Dear colleague,

The seven problems below lead to the dipole dispersion energy of a tetrahedral methane cluster, summed to all orders in the coupling. I use atomic units, so that $\hbar=4\pi\varepsilon_0=1$, a frequency is an energy and a polarizability is a volume. My premises are these: each of $N$ molecules is an isotropic three-dimensional harmonic (Drude) oscillator with a fixed centre; the oscillators are distinguishable; and they interact as point dipoles, without retardation or damping. The dispersion energy $E$ is the ground-state energy of the coupled oscillators minus that of the uncoupled ones.

\medskip\noindent\textbf{Problem 1.} Oscillator $A$ is a charge $q_A>0$ of mass $m_A$, bound with frequency $\omega_A$ to an opposite charge at its centre. Find its polarizability at imaginary frequency, and express its dipole through the mass-weighted displacement.

\emph{Solution.} In a field $\mathbf F e^{-i\omega t}$ the displacement obeys $m_A(\omega_A^2-\omega^2)\mathbf u_A=q_A\mathbf F$, and the dipole is $\mu_A=q_A\mathbf u_A$. Replacing $\omega$ by $i\omega$ in the ratio of dipole to field gives
\begin{equation}\label{pol}
\alpha_A(i\omega)=\frac{\alpha_A^0\,\omega_A^2}{\omega_A^2+\omega^2},\qquad \alpha_A^0=\frac{q_A^2}{m_A\omega_A^2}.
\end{equation}
With $\mathbf Q_A=\sqrt{m_A}\,\mathbf u_A$ the dipole vector is $\mu_A=\omega_A\sqrt{\alpha_A^0}\,\mathbf Q_A$.

\medskip\noindent\textbf{Problem 2.} Couple the oscillators and find $E$ from their normal modes. When is the system stable?

\emph{Solution.} Let $R_{AB}$ be the distance and $\mathbf n_{AB}$ the unit vector from $A$ to $B$. I fix the sign of the dipole tensor so that $T_{AB}\mu_B$ is the field at $A$ due to $B$:
\begin{equation}\label{tensor}
T_{AB}=\frac{3\,\mathbf n_{AB}\mathbf n_{AB}^{\mathsf T}-1}{R_{AB}^3},\qquad T_{AA}=0.
\end{equation}
These blocks form a symmetric $3N\times3N$ matrix $T$, and the interaction is $-\frac12\mu^{\mathsf T}T\mu$. Let $D$ and $\alpha(i\omega)$ be the diagonal matrices that contain each $\omega_A$ and each $\alpha_A(i\omega)$ three times, and define
\begin{equation}
K(\omega)=\alpha(i\omega)^{1/2}\,T\,\alpha(i\omega)^{1/2}.
\end{equation}
With $P$ the momenta conjugate to $Q$, Problem 1 turns the Hamiltonian into
\begin{equation}
H=\frac12P^{\mathsf T}P+\frac12Q^{\mathsf T}WQ,\qquad W=D\,[1-K(0)]\,D.
\end{equation}
The system is stable when $W$ is positive definite, that is, when every eigenvalue of $K(0)$ is below 1. I assume this from here on. An orthogonal transformation then separates $H$ into $3N$ oscillators whose squared frequencies $\Omega_p^2$ are the eigenvalues of $W$. Subtracting the zero-point energies gives
\begin{equation}\label{modes}
E=\frac12\sum_{p=1}^{3N}\Omega_p-\frac32\sum_{A=1}^{N}\omega_A.
\end{equation}

\medskip\noindent\textbf{Problem 3.} Rewrite (\ref{modes}) as a frequency integral over polarizabilities.

\emph{Solution.} Put $G=D^2+\omega^2$. Equation (\ref{pol}) says $\alpha(i\omega)=\alpha(0)D^2G^{-1}$, so
\begin{equation}
W+\omega^2=G^{1/2}\,[1-K(\omega)]\,G^{1/2}.
\end{equation}
The left side is positive definite, and hence so is $1-K(\omega)$. Since $\alpha T=\alpha^{1/2}K\alpha^{-1/2}$, the matrix $1-\alpha T$ has the same positive eigenvalues, and its logarithm is defined. Taking determinants and using $\mathrm{Tr}\ln=\ln\det$, you find
\begin{equation}\label{det}
\mathrm{Tr}\ln[1-\alpha(i\omega)T]=\ln\frac{\prod_p(\Omega_p^2+\omega^2)}{\prod_A(\omega_A^2+\omega^2)^3}.
\end{equation}
Pair each of the $3N$ factors above with one below. For $a,b>0$,
\begin{equation}
\int_0^\infty\ln\frac{a^2+\omega^2}{b^2+\omega^2}\,d\omega=\pi(a-b),
\end{equation}
because the integral vanishes at $a=b$ and its derivative with respect to $a$ is $\int_0^\infty 2a\,d\omega/(a^2+\omega^2)=\pi$. Integrating (\ref{det}) therefore gives the all-order result
\begin{equation}\label{main}
E=\frac1{2\pi}\int_0^\infty\mathrm{Tr}\ln[1-\alpha(i\omega)T]\,d\omega=\frac12\sum_p\Omega_p-\frac32\sum_A\omega_A.
\end{equation}

\medskip\noindent\textbf{Problem 4.} Expand (\ref{main}) in powers of $T$, and evaluate the second and third orders.

\emph{Solution.} Let $\rho$ be the largest modulus of an eigenvalue of $K(0)$, and $\omega_m$ the largest $\omega_A$. Since $K(\omega)=DG^{-1/2}K(0)\,DG^{-1/2}$, its norm is at most $\rho\,\omega_m^2/(\omega_m^2+\omega^2)$. For $\rho<1$ the logarithmic series thus has an integrable bound and may be integrated term by term:
\begin{equation}\label{series}
E=\sum_{n\ge2}E^{(n)},\qquad E^{(n)}=-\frac1{2\pi n}\int_0^\infty\mathrm{Tr}\,[\alpha(i\omega)T]^n\,d\omega.
\end{equation}
The first order vanishes because $T_{AA}=0$. Each trace is a sum over closed walks of $n$ steps between molecules.

At $n=2$ each pair occurs twice. The block $R_{AB}^3T_{AB}$ has eigenvalues $2,-1,-1$, so $\mathrm{Tr}\,T_{AB}T_{BA}=6/R_{AB}^6$ and
\begin{equation}\label{second}
E^{(2)}=-\sum_{A<B}\frac{C_6^{AB}}{R_{AB}^6},
\end{equation}
where partial fractions give
\begin{equation}
C_6^{AB}=\frac3\pi\int_0^\infty\alpha_A(i\omega)\alpha_B(i\omega)\,d\omega=\frac32\,\alpha_A^0\alpha_B^0\,\frac{\omega_A\omega_B}{\omega_A+\omega_B}.
\end{equation}

At $n=3$ each triangle occurs six times, with three starting points and two directions. Let $c_A,c_B,c_C$ be the cosines of its interior angles, so that $\mathbf n_{AB}\cdot\mathbf n_{BC}=-c_B$, and cyclically. Multiplying out the three tensors,
\begin{equation}
(R_{AB}R_{BC}R_{CA})^3\,\mathrm{Tr}\,T_{AB}T_{BC}T_{CA}=-27c_Ac_Bc_C-9(c_A^2+c_B^2+c_C^2)+6.
\end{equation}
The triangle identity $c_A^2+c_B^2+c_C^2=1-2c_Ac_Bc_C$ reduces the right side to $-3(1+3c_Ac_Bc_C)$. You obtain the Axilrod--Teller--Muto (ATM) energy
\begin{equation}\label{third}
E^{(3)}=\sum_{A<B<C}C_9^{ABC}\,\frac{1+3c_Ac_Bc_C}{(R_{AB}R_{BC}R_{CA})^3},
\end{equation}
with
\begin{equation}
C_9^{ABC}=\frac3\pi\int_0^\infty\alpha_A(i\omega)\alpha_B(i\omega)\alpha_C(i\omega)\,d\omega.
\end{equation}
For identical oscillators with parameters $\alpha_0$ and $\omega_0$, we have $C_6=\frac34\alpha_0^2\omega_0$, and $\int_0^\infty(1+s^2)^{-3}ds=3\pi/16$ gives $C_9=\frac9{16}\alpha_0^3\omega_0$.

\medskip\noindent\textbf{Problem 5.} For identical oscillators, separate the geometry from the coupling strength. Find the sign of $E$ and the energy of a dimer.

\emph{Solution.} Choose a length $R$, and put $t=R^3T$ and $\lambda=\alpha_0/R^3$. Then $W=\omega_0^2(1-\lambda t)$, and the eigenvalues $\tau_p$ of $t$ give
\begin{equation}\label{identical}
E=\frac{\omega_0}2\sum_p\left(\sqrt{1-\lambda\tau_p}-1\right).
\end{equation}
Because $\sqrt{1-s}<1-s/2$ for nonzero $s<1$, and $\sum_p\tau_p=\mathrm{Tr}\,t=0$, the energy is negative for every stable arrangement of two or more such oscillators. The binomial series reproduces (\ref{series}) in the form
\begin{equation}\label{traces}
\frac E{\omega_0}=-\frac{\lambda^2}{16}\mathrm{Tr}\,t^2-\frac{\lambda^3}{32}\mathrm{Tr}\,t^3-\frac{5\lambda^4}{256}\mathrm{Tr}\,t^4-\cdots.
\end{equation}
For a dimer of separation $R$, equal and opposite dipole patterns give the eigenvalues $\pm2$ once each and $\pm1$ twice each. Hence
\begin{equation}\label{dimer}
E_{\rm d}=\frac{\omega_0}2\left[\sqrt{1-2\lambda}+\sqrt{1+2\lambda}+2\sqrt{1-\lambda}+2\sqrt{1+\lambda}-6\right],
\end{equation}
whose expansion begins $E_{\rm d}/\omega_0=-\frac34\lambda^2-\frac{45}{64}\lambda^4$.

\medskip\noindent\textbf{Problem 6.} Find $E$ in closed form for four identical oscillators on a regular tetrahedron of edge $R$.

\emph{Solution.} Place them at $R\,\mathbf v_A/\sqrt8$, with $\mathbf v_A=(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$, $(-1,-1,1)$. For $A\ne B$,
\begin{equation}
t_{AB}=\frac38(\mathbf v_A-\mathbf v_B)(\mathbf v_A-\mathbf v_B)^{\mathsf T}-1.
\end{equation}
Describe a dipole pattern by its value at the vertex $\mathbf v=(x,y,z)$. Twofold rotations about the axes carry each pattern below into plus or minus itself, so it suffices to apply $t$ at the first vertex. Cyclic permutations of the axes supply the degenerate partners. Adding the fields of the three neighbours, you find:
\begin{itemize}
\item the radial pattern $(x,y,z)$ has $\tau=-5$;
\item the pattern $(x,-y,0)$ has $\tau=-\frac12$, twofold because its three cyclic copies sum to zero;
\item the circulating pattern $(-y,x,0)$ has $\tau=\frac52$, threefold.
\end{itemize}
The remaining six dimensions are spanned by $f=(0,0,1)$, $g=(y,x,0)$ and their cyclic copies. For $g$ the three fields at the first vertex are $(1,\frac12,\frac32)$, $(\frac12,1,\frac32)$ and $(-2,-2,0)$, so $tg=3f-\frac12g$. In the same way $tf=\frac32g$. This block has the characteristic equation $\tau^2+\frac12\tau-\frac92=0$, with threefold roots
\begin{equation}
\tau_\pm=\frac{-1\pm\sqrt{73}}4.
\end{equation}
Inserting all twelve eigenvalues in (\ref{identical}) gives
\begin{equation}\label{tetra}
\begin{array}{rl}
\displaystyle E=\frac{\omega_0}2\Big[&\sqrt{1+5\lambda}+2\sqrt{1+\lambda/2}+3\sqrt{1-5\lambda/2}\\[4pt]
&{}+3\sqrt{1-\lambda\tau_+}+3\sqrt{1-\lambda\tau_-}-12\,\Big].
\end{array}
\end{equation}
Stability requires $\lambda<\frac25$, where the circulating modes reach zero frequency. The radial mode puts a branch point at $\lambda=-\frac15$, so the power series has radius of convergence $\frac15$. For $\frac15<\lambda<\frac25$ the series diverges while (\ref{main}) and (\ref{tetra}) still hold.

The eigenvalues give $\mathrm{Tr}\,t^2=72$, $\mathrm{Tr}\,t^3=-99$ and $\mathrm{Tr}\,t^4=877.5$, so (\ref{traces}) becomes
\begin{equation}\label{tetraseries}
\frac E{\omega_0}=-\frac92\lambda^2+\frac{99}{32}\lambda^3-\frac{8775}{512}\lambda^4+\cdots.
\end{equation}
The first term is $-6C_6/R^6$ in units of $\omega_0$, as (\ref{second}) requires for six edges. The second is $4\cdot\frac{11}8C_9/R^9$ in the same units, as (\ref{third}) requires for four equilateral faces.

\medskip\noindent\textbf{Problem 7.} Apply this to tetrahedral $(\mathrm{CH}_4)_4$. How much of its dispersion energy would you miss by adding six dimer energies, and how much of that does the ATM term account for?

\emph{Solution.} I represent each methane molecule by one oscillator at its carbon atom, with the assumed round parameters $\alpha_0=2.5$~\AA$^3$ and $\hbar\omega_0=16$~eV. I take two assumed edges, $R=4$~\AA\ and $R=5$~\AA. All the numbers that follow belong to this model.

The coefficients are $C_6=75$~eV\,\AA$^6$ and $C_9=141$~eV\,\AA$^9$. The cluster is stable for $R>(5\alpha_0/2)^{1/3}=1.84$~\AA, and the series converges for $R>(5\alpha_0)^{1/3}=2.32$~\AA. Both edges meet both conditions.

Define the nonadditive energy by subtracting the six all-order dimer energies (\ref{dimer}) from (\ref{tetra}):
\begin{equation}\label{nonadd}
\Delta E=E-6E_{\rm d}=\omega_0\left(\frac{99}{32}\lambda^3-\frac{6615}{512}\lambda^4+\cdots\right).
\end{equation}
The subtraction removes the walks confined to one pair, so the fourth-order term left here comes from walks that visit three or four molecules. The results, with energies in meV, are:

\begin{center}
\begin{tabular}{lrr}
\hline
 & $R=4$~\AA & $R=5$~\AA\\
\hline
$\lambda$ & $0.0391$ & $0.0200$\\
$E^{(2)}$, the $C_6$ energy & $-109.863$ & $-28.800$\\
$E^{(3)}$, the ATM energy & $2.950$ & $0.396$\\
$E^{(4)}$ & $-0.638$ & $-0.044$\\
$E$, all orders & $-107.501$ & $-28.446$\\
$6E_{\rm d}$ & $-110.021$ & $-28.811$\\
$\Delta E$ & $2.520$ & $0.365$\\
\hline
\end{tabular}
\end{center}

At both edges $E$ lies between $E^{(2)}$ and $E^{(2)}+E^{(3)}$, and $\Delta E$ is repulsive. Adding dimer energies would make you overestimate the attraction by 2.3\% of $|E|$ at the shorter edge and by 1.3\% at the longer. The ATM term has the sign of $\Delta E$ but exceeds it by 17\% and 8.5\%, respectively, in keeping with the negative fourth-order term in (\ref{nonadd}). At the shorter edge, the all-order dipole dispersion energy of the model $(\mathrm{CH}_4)_4$ is thus $-107.5$~meV, of which $+2.52$~meV is nonadditive.

The coupling $\lambda$ runs in the figure almost to the stability limit $\frac25$, and you see $\Delta E$, the ATM term and the two terms of (\ref{nonadd}) together, each as a percentage of the all-order $|E|$, so that $\omega_0$ drops out. At the two methane edges the curves lie close together, but at stronger coupling the ATM term increasingly overshoots, and the fourth-order term corrects it too far well before the radius of convergence $\frac15$. The all-order $\Delta E$ turns attractive at $\lambda=0.33$, whereas the ATM term stays repulsive throughout.

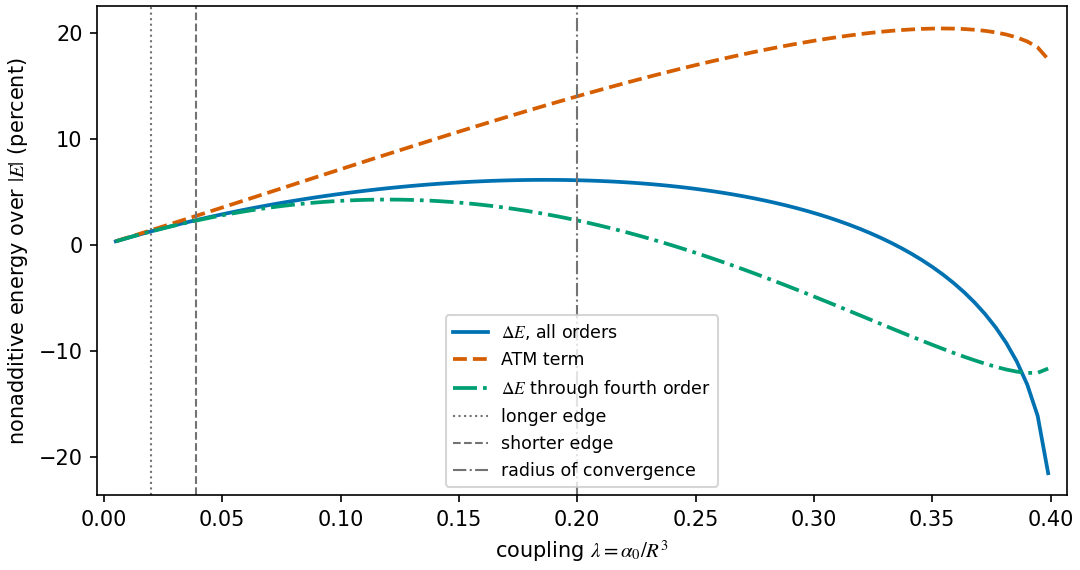

\medskip\noindent Yours,\\
a colleague in theory